A free-standing semiconductor film needs a gap 50 to 150 meV wider than the bulk crystal's 1.581 eV. You may choose the number of atomic planes, $N$, but you have little control over the surfaces. Which film stays inside the window even if its surfaces turn out differently from the plan?

The candidates are (001) films of a zinc-blende compound with lattice constant 5.654 Å, close to that of GaAs, calculated in a tight-binding model with five orbitals per atom. Broken bonds at the faces would put levels into the gap, so the model pushes these bond orbitals up in energy. The size of that push, the "bond shift", stands in for passivation; it is a model setting, not the property of a particular coating.

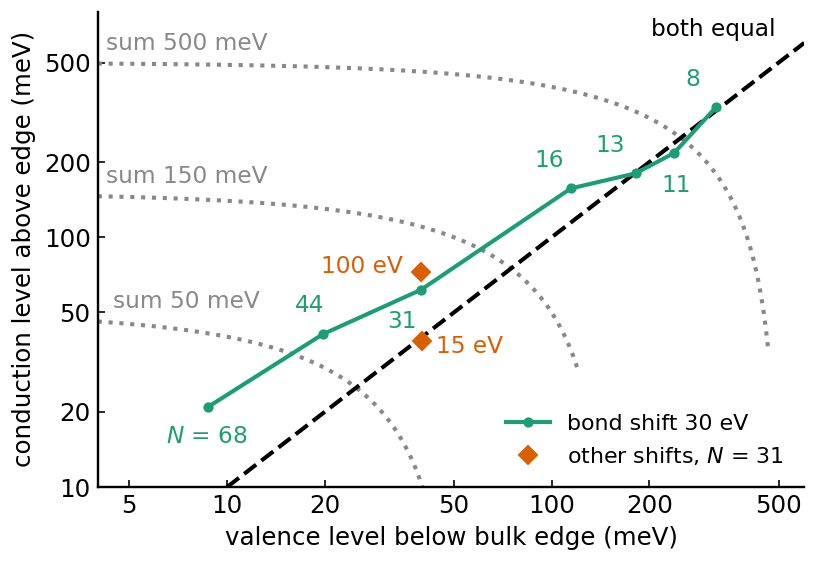

**Step 1: Find the candidates**

Confinement widens the gap from both sides: the highest valence level sinks and the lowest conduction level rises. The widening is therefore the sum of the two coordinates,

$$\Delta E = \Delta E_\mathrm{v} + \Delta E_\mathrm{c}.$$

Each dotted curve joins points with the same sum; it bends because the axes are logarithmic. Your window is the strip between the lowest dotted curve and the middle one. Only two of the calculated teal points lie inside it.

Thickness is clearly the strongest control. Along the whole teal line, the widening grows from about 30 meV to about 650 meV. The surface now has to decide between the two candidates.

**Step 2: Test the surface**

The orange diamonds show the 31-plane film with a weaker and a stronger bond shift. Compare them with the teal point between them: all three stand on one vertical line. Over this range of shifts, the surface setting has a negligible effect on the valence level, which stays about 40 meV below the bulk edge. The conduction level takes practically all of the change.

With the 15 eV shift, the conduction level lies about 39 meV above its edge, so

$$\Delta E \approx 40 + 39 = 79\ \text{meV}.$$

That is 29 meV above the lower limit. Now read the height of the 100 eV diamond and add the same 40 meV. The result should leave more than 30 meV below the upper limit. The 31-plane film passes at both ends.

**Step 3: Test the thicker candidate**

The 44-plane film widens the gap by about $20 + 41 = 61$ meV at the 30 eV shift, only 11 meV above the lower limit. Two-thirds of this comes from the conduction side, the side that responds to the surface.

How much could it lose at a 15 eV shift? For 31 planes, the conduction level drops from about 62 to 39 meV, a loss of 23 meV. Two simple scalings carry this loss over to 44 planes:

- If the level loses the same fraction, the cost is $41 \times 23/62 \approx 15$ meV.
- If the surface slightly changes the effective width of a box whose energy goes as $1/N^2$, the loss goes as $1/N^3$. The cost is then $23 \times (31/44)^3 \approx 8$ meV.

The available 11 meV lies between these estimates. The thicker film might pass, but it would need its own calculation at the weaker shift. The 31-plane film already has one.

**Step 4: Add a thickness tolerance**

Growth may also miss the target by a few planes. Three further films, calculated with the 30 eV shift but not drawn, show what that costs near the 31-plane film:

| Planes | Widening (meV) |
|---|---|
| 28 | 122 |
| 31 | 101 |
| 33 | 92 |
| 35 | 84 |

A missing plane counts for more than an extra one, because confinement weakens as the film thickens. On the thin side, one plane is worth on average $(122-101)/3 = 7$ meV; on the thick side, only about 4 meV. Single steps are uneven, partly because odd and even films end differently.

The table also puts the two effects on one scale. Going from a 30 eV to a 15 eV shift costs 23 meV, more than the 17 meV lost by adding four planes. At this thickness, the surface is no small correction to the conduction level.

Now combine the errors. Two extra planes take about 9 meV from the weak-surface case, leaving roughly 70 meV. Two missing planes add about 14 meV to the strong-surface case, which still remains more than 20 meV below the upper limit. This assumes that the same change in thickness is worth about the same at every bond shift.

**The choice**

Specify **31 planes, with a tolerance of two planes either way**, and a surface equivalent to a bond shift between 15 and 100 eV. Since neighbouring planes are $5.654/4 = 1.41$ Å apart, the nominal thickness is about 4.4 nm. The estimated margin is roughly 20 meV at each limit.

The lower bound on the surface setting matters. At a 10 eV shift, the lowest conduction-side level of the 31-plane film has fallen to the bulk edge. Only the 40 meV from the valence side remains, and the film fails the specification without any error in thickness.

These margins apply to the model gap at zero in-plane momentum, without spin–orbit coupling or electron–hole attraction. Before using the window for a measured absorption edge, you would have to include both.

A run of the calculation behind this took 0.84 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
